# The su(1,1) factorisation and the singular oscillator

## The problem and my conventions

I treat a potassium atom as a point mass $m$ in the isotropic potential $m\omega(t)^2r^2/2$. This potential commutes with the angular momentum, so a state $u(r,t)Y_{l\mu}(\theta,\varphi)/r$ keeps its $l$ and $\mu$. By the p wave I mean the centre-of-mass motion with $l=1$. The radial function obeys $i\hbar\dot u=Hu$ on $r>0$, with the Hamiltonian of the singular oscillator,

$$H=-\frac{\hbar^2}{2m}\partial_r^2+\frac{m\omega(t)^2r^2}{2}+\frac{\hbar^2(\nu^2-1/4)}{2mr^2}. \tag{1}$$

Here $\nu=l+1/2$, because then $\nu^2-1/4=l(l+1)$. I carry a general constant $\nu>0$ and put $\nu=3/2$ at the end. At the origin I require $u\propto r^{\nu+1/2}$.

I take $\omega(t)^2$ to be real, bounded and piecewise continuous. The frequency is $\sigma\omega_0$ for $t<0$ and $\omega_0$ for $t>t_f$, with $\sigma$ and $\omega_0$ positive. I use the length $r_0=\sqrt{\hbar/m\omega_0}$, put $x=r/r_0$, and normalise by $\int_0^\infty|u|^2dx=1$. Then

$$\frac{H}{\hbar}=\omega_0T+\frac{\omega^2}{\omega_0}Q,\qquad T=-\frac12\partial_x^2+\frac{\nu^2-1/4}{2x^2},\qquad Q=\frac{x^2}{2}. \tag{2}$$

For any complex $z$, differentiating twice gives

$$TF_z=\left[(\nu+1)z-\frac{z^2x^2}{2}\right]F_z,\qquad F_z=x^{\nu+1/2}e^{-zx^2/2}. \tag{3}$$

With $z=\sigma$ this says $(T+\sigma^2Q)F_\sigma=\sigma(\nu+1)F_\sigma$. Since $F_\sigma$ has no node for $x>0$, it is the lowest radial state of the initial trap, and I start from it at $t=0$. I want the probability $P(0\to n)$, or $P_n$ for short, of finding the atom in the radial state $n=0,1,2,\dots$ of the final trap.

### The reflection coefficient

Let $\xi(t)$ be the complex solution of the classical equation

$$\ddot\xi+\omega(t)^2\xi=0,\qquad \xi=\begin{cases}e^{i\sigma\omega_0t},&t\le0,\\ Ae^{i\omega_0t}+Be^{-i\omega_0t},&t\ge t_f,\end{cases} \tag{4}$$

with $\xi$ and $\dot\xi$ continuous. I also define $\xi_\pm=\tfrac12(\xi\mp i\dot\xi/\omega_0)$. After the modulation, $\xi_+=Ae^{i\omega_0t}$ and $\xi_-=Be^{-i\omega_0t}$. Because $\omega^2$ is real, the Wronskian of $\xi$ and $\xi^*$ is constant:

$$|\xi_+|^2-|\xi_-|^2=\frac{\operatorname{Im}(\xi^*\dot\xi)}{\omega_0}=\sigma. \tag{5}$$

It follows that neither $\xi$ nor $\xi_+$ vanishes, and that

$$R\equiv\left|\frac BA\right|^2<1,\qquad 1-R=\frac{\sigma}{|A|^2}. \tag{6}$$

If I read $t$ as a coordinate, (4) is a stationary scattering problem with local wave number $\omega(t)$. The solution $\xi^*$ has an incident wave of amplitude $A^*$ arriving from large $t$, a reflected wave of amplitude $B^*$, and a transmitted wave at negative $t$. So $R$ is its reflection coefficient. Equation (4) contains neither $\nu$ nor $m$.

The result I shall derive twice is

$$\boxed{P(0\to n)=\frac{\Gamma(n+2k)}{n!\,\Gamma(2k)}\,R^n(1-R)^{2k},\qquad 2k=1+\nu.} \tag{7}$$

## First derivation: factorising the evolution operator

### The algebra

I add the anti-Hermitian dilation operator $S=x\partial_x+1/2$ to $T$ and $Q$. Both terms of $T$ scale as $x^{-2}$, and the inverse-square term commutes with $Q$. Therefore

$$[S,Q]=2Q,\qquad [S,T]=-2T,\qquad [T,Q]=-S,$$

whatever the value of $\nu$. The combinations

$$K_0=\tfrac12(T+Q),\qquad K_\pm=\tfrac12(Q-T\mp S)$$

satisfy $K_0^\dagger=K_0$, $K_+^\dagger=K_-$ and the su(1,1) relations

$$[K_0,K_\pm]=\pm K_\pm,\qquad [K_-,K_+]=2K_0. \tag{8}$$

The inverse relations are $Q=K_0+\tfrac12(K_++K_-)$, $T=K_0-\tfrac12(K_++K_-)$ and $S=K_--K_+$. Inserting them in (2) gives

$$\frac H\hbar=aK_++bK_0+a^*K_-,\qquad a=\frac{\omega^2-\omega_0^2}{2\omega_0},\qquad b=\frac{\omega^2+\omega_0^2}{\omega_0}. \tag{9}$$

For the trap $a$ is real. I keep it complex during the factorisation, so that the equations hold for any Hermitian Hamiltonian of this form.

### The ladder of final states

After the modulation $a=0$ and $H=2\hbar\omega_0K_0$. Let $|0\rangle$ be the normalised $F_1$. Equation (3) gives $(T+Q)F_1=(\nu+1)F_1$ and $(Q-T)F_1=(x^2-\nu-1)F_1$, while $SF_1=(\nu+1-x^2)F_1$. Hence

$$K_-|0\rangle=0,\qquad K_0|0\rangle=k|0\rangle,\qquad 2k=1+\nu.$$

By (8), each application of $K_+$ raises the eigenvalue of $K_0$ by one. Commuting $K_-$ through $n$ factors of $K_+$ produces the sum of $2(k+j)$ over $j=0,\dots,n-1$, so

$$K_-K_+^n|0\rangle=n(n-1+2k)\,K_+^{n-1}|0\rangle.$$

This recursion fixes the norms. The normalised states are

$$|n\rangle=\sqrt{\frac{\Gamma(2k)}{n!\,\Gamma(n+2k)}}\;K_+^n|0\rangle,\qquad K_+|n\rangle=\sqrt{(n+1)(n+2k)}\;|n+1\rangle, \tag{10}$$

with energies $2\hbar\omega_0(n+k)$. Each is $F_1$ times a polynomial of degree $n$ in $y=x^2$. Polynomials are dense among the functions that are square integrable with the Laguerre weight $y^\nu e^{-y}$, so the ladder is complete.

### The factorisation

I look for the evolution operator in the ordered form

$$U(t)=e^{g(t)K_+}\,e^{\eta(t)K_0}\,e^{f(t)K_-},\qquad g(0)=\eta(0)=f(0)=0. \tag{11}$$

To differentiate it I need to move each generator to the left of the exponentials. The expansion in nested commutators, with (8), gives

$$e^{gK_+}K_0e^{-gK_+}=K_0-gK_+,\qquad e^{\eta K_0}K_-e^{-\eta K_0}=e^{-\eta}K_-,$$

$$e^{gK_+}K_-e^{-gK_+}=K_--2gK_0+g^2K_+. \tag{12}$$

Therefore

$$i\dot U=\left[i\dot gK_++i\dot\eta\,(K_0-gK_+)+i\dot fe^{-\eta}\,(K_--2gK_0+g^2K_+)\right]U.$$

The bracket must equal $H/\hbar$. The coefficient of $K_-$ gives $i\dot fe^{-\eta}=a^*$. That of $K_0$ then gives $i\dot\eta-2a^*g=b$. That of $K_+$ gives $i\dot g-g(b+2a^*g)+a^*g^2=a$. I collect these as

$$\boxed{i\dot g=a+bg+a^*g^2,}\qquad i\dot\eta=b+2a^*g,\qquad i\dot f=a^*e^{\eta}. \tag{13}$$

The Riccati equation for $g$ is closed, and $\eta$ and $f$ follow from it by integration. The index $k$ appears in none of the three equations.

With $b$ real, (13) implies

$$\frac{d}{dt}\left(1-|g|^2\right)=2\operatorname{Im}(a^*g)\left(1-|g|^2\right),\qquad \frac{d}{dt}\operatorname{Re}\eta=2\operatorname{Im}(a^*g).$$

Consequently the relation

$$e^{\operatorname{Re}\eta}=1-|g|^2 \tag{14}$$

persists if it holds initially. The rate $2\operatorname{Im}(a^*g)$ is bounded while $|g|\le1$, so $1-|g|^2$ cannot reach zero in a finite time. Thus $g$ stays inside the unit disc, and the factorisation exists throughout the modulation.

### The state and its populations

On $|0\rangle$ the rightmost factor of (11) acts as the identity, and the middle one multiplies by $e^{k\eta}$. Expanding the remaining exponential with (10), I obtain

$$|u(t)\rangle=e^{k\eta}\sum_{n=0}^\infty\sqrt{\frac{\Gamma(n+2k)}{n!\,\Gamma(2k)}}\;g^n\,|n\rangle. \tag{15}$$

For $\sigma=1$ this is the state I want. For other $\sigma$, the rescaling $x\to\sqrt\sigma\,x$ shows that the initial state $F_\sigma$ is annihilated by

$$\tfrac12\left(\sigma Q-\frac T\sigma+S\right)=\frac{(1+\sigma)^2}{4\sigma}\left(K_--2g_0K_0+g_0^2K_+\right),\qquad g_0=\frac{1-\sigma}{1+\sigma}.$$

In the ladder basis this condition is a recursion that fixes all coefficients from the first. By (12), $e^{g_0K_+}|0\rangle$ satisfies it. So (15) still applies if I integrate (13) from $g(0)=g_0$ and $\eta(0)=\ln(1-g_0^2)$. These values obey (14), and the binomial series shows that (15) then has unit norm. In both cases

$$|\langle n|u\rangle|^2=\frac{\Gamma(n+2k)}{n!\,\Gamma(2k)}\,|g|^{2n}\left(1-|g|^2\right)^{2k}. \tag{16}$$

### Identifying $|g|^2$ with $R$

With the real coefficients (9), the classical equation (4) is equivalent to the pair

$$i\dot\xi_-=\tfrac12b\,\xi_-+a\,\xi_+,\qquad i\dot\xi_+=-a\,\xi_--\tfrac12b\,\xi_+.$$

The quotient rule shows that $\xi_-/\xi_+$ obeys the Riccati equation (13). At $t=0$ we have $\xi_\pm=(1\pm\sigma)/2$, so the quotient starts at $g_0$. By uniqueness of the solution, $g=\xi_-/\xi_+$. After the modulation

$$g=\frac BA\,e^{-2i\omega_0t},\qquad |g|^2=R,$$

and (16) becomes (7).

The plain oscillator on the whole line has the same generators with the inverse-square term absent. Its even states form a ladder on $e^{-x^2/2}$ with $2k=1/2$, and its odd states form a ladder on $xe^{-x^2/2}$ with $2k=3/2$. The coefficients $a$ and $b$ are unchanged, and therefore so is $g$. For the even ladder, (16) gives

$$P_{\rm plain}(0\to2n)=\frac{(2n)!}{4^n(n!)^2}\,R^n\sqrt{1-R}. \tag{17}$$

The singular and the plain oscillator are thus governed by the same $R$. The barrier enters (7) through the index $k$.

## Second derivation: solving the wave equation and projecting

### The wave function

Here I use no commutators. Equation (3) shows that $H$ maps $F_z$ to a combination of $F_z$ and $x^2F_z$. Differentiating $C(t)F_{z(t)}$ with respect to time produces the same two functions. I therefore try

$$u(x,t)=C(t)\,x^{\nu+1/2}e^{-z(t)x^2/2},\qquad z(0)=\sigma,\qquad C(0)=\sqrt{\frac{2\sigma^{\nu+1}}{\Gamma(\nu+1)}}.$$

This has the required behaviour at the origin and equals the normalised initial state at $t=0$. Substituting it in the Schrödinger equation and dividing by $u$ gives

$$i\frac{\dot C}{C}-i\dot z\,\frac{x^2}{2}=\omega_0(\nu+1)z+\left(\frac{\omega^2}{\omega_0}-\omega_0z^2\right)\frac{x^2}{2}.$$

The constant terms and the terms in $x^2$ must agree separately:

$$i\dot z=\omega_0z^2-\frac{\omega^2}{\omega_0},\qquad i\dot C=\omega_0(\nu+1)\,z\,C.$$

The substitution $z=-i\dot\xi/(\omega_0\xi)$ gives $i\dot z=\ddot\xi/(\omega_0\xi)+\omega_0z^2$, so the first equation is solved by the $\xi$ of (4), which also gives $z(0)=\sigma$. The second becomes $\dot C/C=-(\nu+1)\dot\xi/\xi$. Hence

$$u(x,t)=\sqrt{\frac{2\sigma^{\nu+1}}{\Gamma(\nu+1)}}\;\frac{x^{\nu+1/2}}{\xi^{\nu+1}}\,\exp\left(\frac{i\dot\xi\,x^2}{2\omega_0\xi}\right). \tag{18}$$

Since $\xi$ does not vanish, I define its power by following the phase continuously from $\xi(0)=1$. The Wronskian (5) gives $\operatorname{Re}z=\sigma/|\xi|^2>0$. The Gaussian integrals then yield

$$\int_0^\infty|u|^2dx=\frac{|C|^2\,\Gamma(\nu+1)}{2(\operatorname{Re}z)^{\nu+1}}=1,\qquad \langle x^2\rangle=\frac{\nu+1}{\operatorname{Re}z}=(\nu+1)\frac{|\xi|^2}{\sigma}. \tag{19}$$

### The final eigenfunctions

In the final trap I write a stationary state as $F_1(x)L(y)$, with $y=x^2$ and energy $\hbar\omega_0(2n+\nu+1)$. The eigenvalue equation becomes Laguerre's equation,

$$yL''+(\nu+1-y)L'+nL=0.$$

Its solution regular at the origin gives a normalisable state when $n$ is a non-negative integer. It is then the polynomial

$$L_n^\nu(y)=\sum_{j=0}^n\frac{\Gamma(n+\nu+1)}{(n-j)!\,\Gamma(j+\nu+1)}\,\frac{(-y)^j}{j!}.$$

These polynomials are orthogonal with weight $y^\nu e^{-y}$ and have squared norm $\Gamma(n+\nu+1)/n!$. Choosing the leading coefficient positive, I have the orthonormal functions

$$\phi_n(x)=(-1)^n\sqrt{\frac{2\,n!}{\Gamma(n+\nu+1)}}\;x^{\nu+1/2}e^{-x^2/2}L_n^\nu(x^2).$$

### The overlap

Put $\beta=(1+z)/2$, which has a positive real part. With $x^{2\nu+1}dx=\tfrac12y^\nu dy$, the amplitude $c_n=\int_0^\infty\phi_nu\,dx$ is

$$c_n=(-1)^n\,C\sqrt{\frac{n!}{2\,\Gamma(n+\nu+1)}}\;J_n,\qquad J_n=\int_0^\infty y^\nu e^{-\beta y}L_n^\nu(y)\,dy.$$

I integrate the polynomial term by term. The power $y^j$ contributes $\Gamma(j+\nu+1)\beta^{-j-\nu-1}$, on the principal branch, and this cancels the gamma function in the denominator of its coefficient. What remains is a binomial sum:

$$J_n=\frac{\Gamma(n+\nu+1)}{n!\,\beta^{\nu+1}}\sum_{j=0}^n\binom nj\left(-\frac1\beta\right)^j=\frac{\Gamma(n+\nu+1)}{n!}\,\frac{(\beta-1)^n}{\beta^{n+\nu+1}}.$$

Inserting $C$ from (18) and taking the squared modulus, I find

$$|c_n|^2=\frac{\Gamma(n+\nu+1)}{n!\,\Gamma(\nu+1)}\left(\frac{\sigma}{|\xi\beta|^2}\right)^{\nu+1}\left|\frac{1-\beta}{\beta}\right|^{2n}.$$

By the definitions of $z$ and $\beta$, $\xi\beta=\xi_+$ and $\xi(1-\beta)=\xi_-$. After the modulation their moduli are $|A|$ and $|B|$. By (6), the last factor is then $R^n$ and the one before it is $(1-R)^{\nu+1}$. With $2k=1+\nu$ this is (7).

Setting $\nu=-1/2$ makes (18) the even Gaussian of the plain oscillator, normalised on the half-line. The integrals still converge and $\xi$ is unchanged, so this route also gives (17) with the same $R$.

### A check through the energy

The binomial series gives the generating function of (7),

$$G(\lambda)=\sum_{n=0}^\infty P_n\lambda^n=\left(\frac{1-R}{1-R\lambda}\right)^{2k}. \tag{20}$$

Thus $G(1)=1$, and $G'(1)$ gives the mean excitation and the final mean energy:

$$\bar n=\frac{2kR}{1-R},\qquad E_f=2\hbar\omega_0(\bar n+k)=2k\hbar\omega_0\,\frac{1+R}{1-R}. \tag{21}$$

I can also get the energy from the wave function without projecting. Equations (3) and (19) give

$$\langle T+Q\rangle=(\nu+1)z+\frac{1-z^2}{2}\langle x^2\rangle=(\nu+1)\frac{1+|z|^2}{2\operatorname{Re}z}=(\nu+1)\frac{|A|^2+|B|^2}{\sigma}$$

for $t>t_f$. By (6), multiplying this by $\hbar\omega_0$ reproduces (21).

## What each route assumes

**Both routes.** I assumed one nonrelativistic particle in a harmonic, isotropic trap with a fixed centre, so that $l$ is conserved and $\nu$ is constant. The frequency is constant and positive before and after the modulation, which defines the two sets of levels and the number $R$. The particle starts in the lowest radial state of its $l$. In between, $\omega^2$ is real, bounded and piecewise continuous; I made no assumption about its sign, the depth of the modulation or its speed.

Both routes impose $u\propto x^{\nu+1/2}$ at the origin. For $\nu\ge1$, which includes the p wave, this follows from normalisability, because the other local solution $x^{1/2-\nu}$ is not square integrable there. For $0<\nu<1$ it is a separate premise. With this condition the norm of the difference of two solutions is conserved, so the solution each route constructs is the unique one with the given initial state.

**The algebraic route.** The equations (13) rest on the commutators (8), on generators that are independent of time, and on a Hamiltonian linear in them. They hold for complex $a$ and need no coordinate representation. The populations (16) further use real $b$, the relation $K_+^\dagger=K_-$, and a complete ladder built on a lowest state with $k>0$. I read the product (11) as acting on finite combinations of ladder states. There the series for $e^{fK_-}$ terminates, $e^{\eta K_0}$ is diagonal, and the series for $e^{gK_+}$ converges by the ratio test because $|g|<1$. The route therefore gives the evolution of each $|n\rangle$. The particular coefficients (9) enter when I identify $|g|^2$ with $R$.

**The wave-function route.** This uses the differential operator (1) and an initial state of the form $F_z$ with $\operatorname{Re}z>0$. It also uses the Laguerre eigenfunctions and their norms, and the Wronskian (5), which keeps the state normalisable and the integral $J_n$ convergent. It needs no operator exponentials, and each amplitude is a finite sum. It constructs the evolution of the one initial state. The variables of the two routes are related by

$$g=\frac{\xi_-}{\xi_+}=\frac{1-z}{1+z},$$

so the conditions $|g|<1$ and $\operatorname{Re}z>0$ are equivalent.

## The p-wave potassium atom

For $l=1$ I have $\nu=3/2$ and $2k=5/2$, so

$$P_0=(1-R)^{5/2},\qquad \frac{P_{n+1}}{P_n}=R\,\frac{n+5/2}{n+1}. \tag{22}$$

I can check the exponent in Cartesian coordinates. The lowest p state with $\mu=0$ is a product of two even ground states and one lowest odd state of the plain oscillator. The three factors evolve independently with the same $R$, so their generating functions (20) multiply. The exponents add to $1/2+1/2+3/2=5/2$.

For a definite model I take $\sigma=1$ and a modulation of $N$ cycles. Each cycle holds the frequency at $\rho\omega_0$ for a time $\pi/(2\rho\omega_0)$ and then at $\omega_0$ for a time $\pi/(2\omega_0)$. Each step is a quarter of a classical period, so one cycle multiplies the column $(\xi,\dot\xi/\omega_0)$ by

$$\begin{pmatrix}0&1\\-1&0\end{pmatrix}\begin{pmatrix}0&1/\rho\\-\rho&0\end{pmatrix}=\begin{pmatrix}-\rho&0\\0&-1/\rho\end{pmatrix}.$$

Starting from $(1,i)$, I reach $\xi_\pm=\tfrac12(-1)^N(\rho^N\pm\rho^{-N})$ at $t_f=N\pi(1+1/\rho)/(2\omega_0)$. Therefore

$$R=\tanh^2(N\ln\rho),\qquad \bar n=\tfrac52\sinh^2(N\ln\rho),\qquad E_f=\tfrac52\hbar\omega_0\cosh(2N\ln\rho).$$

I take the mass as 38.96 amu. For the model trap I assume $\omega_0/2\pi$ = 1000 Hz and a frequency ratio $\rho$ = 1.1; the numbers below belong to this model. The length $r_0$ is 509 nm, and by (19) the initial root-mean-square radius is 805 nm. The initial energy $\tfrac52\hbar\omega_0$, divided by $k_B$, is 1.20 × 10⁻⁷ K. Equation (7) gives:

| $N$ | $R$ | $P_0$ | $P_1$ | $P_2$ | $P_3$ | $\bar n$ |
|---|---|---|---|---|---|---|
| 2 | 0.0355 | 0.914 | 0.0810 | 0.00503 | 2.68 × 10⁻⁴ | 0.0919 |
| 4 | 0.132 | 0.701 | 0.232 | 0.0537 | 0.0107 | 0.381 |
| 8 | 0.413 | 0.264 | 0.273 | 0.197 | 0.122 | 1.76 |

To check the first row without the factorisation, I write (9) as a matrix in the lowest 12 states of (10) and exponentiate it for each step. This gives $P_1$ = 0.0810274, against 0.0810274 from (7).

The ratio in (22) decreases with $n$, so the lowest state is the most probable one as long as $R<2/5$. For the assumed $\rho$, $R$ passes this value when $N$ exceeds $\operatorname{artanh}\sqrt{2/5}/\ln\rho$ = 7.82. After 8 cycles, which take 3.82 ms, the most probable radial state is $n=1$, and the mean energy has grown by a factor of 2.41. The atom is still in a p wave, with probability 0.264 of remaining in the lowest one.

The ratio in (22) passes through one at $R=(n+1)/(n+5/2)$, so the most probable state moves up the ladder one step at a time as $R$ grows. In the figure I plot $P_0$ to $P_3$ from (7) against $R$ for the p wave, $2k=5/2$: $P_1$ overtakes $P_0$ at $R=2/5$, $P_2$ overtakes $P_1$ at $4/7$, and $P_3$ overtakes $P_2$ at $2/3$. The vertical lines mark the three rows of the table, for $\rho$ = 1.1; the last, at $R$ = 0.413, lies just beyond the first crossing.

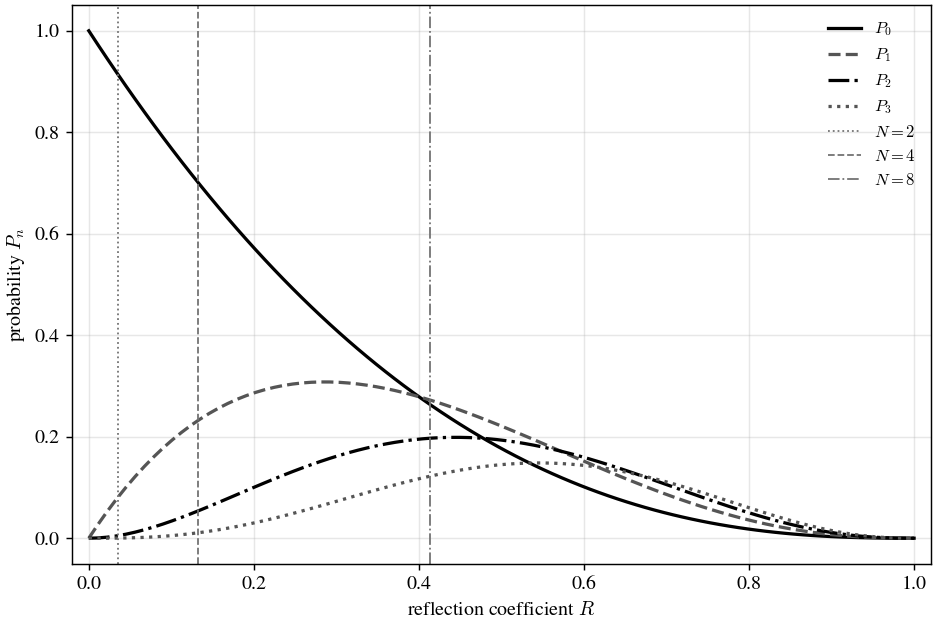

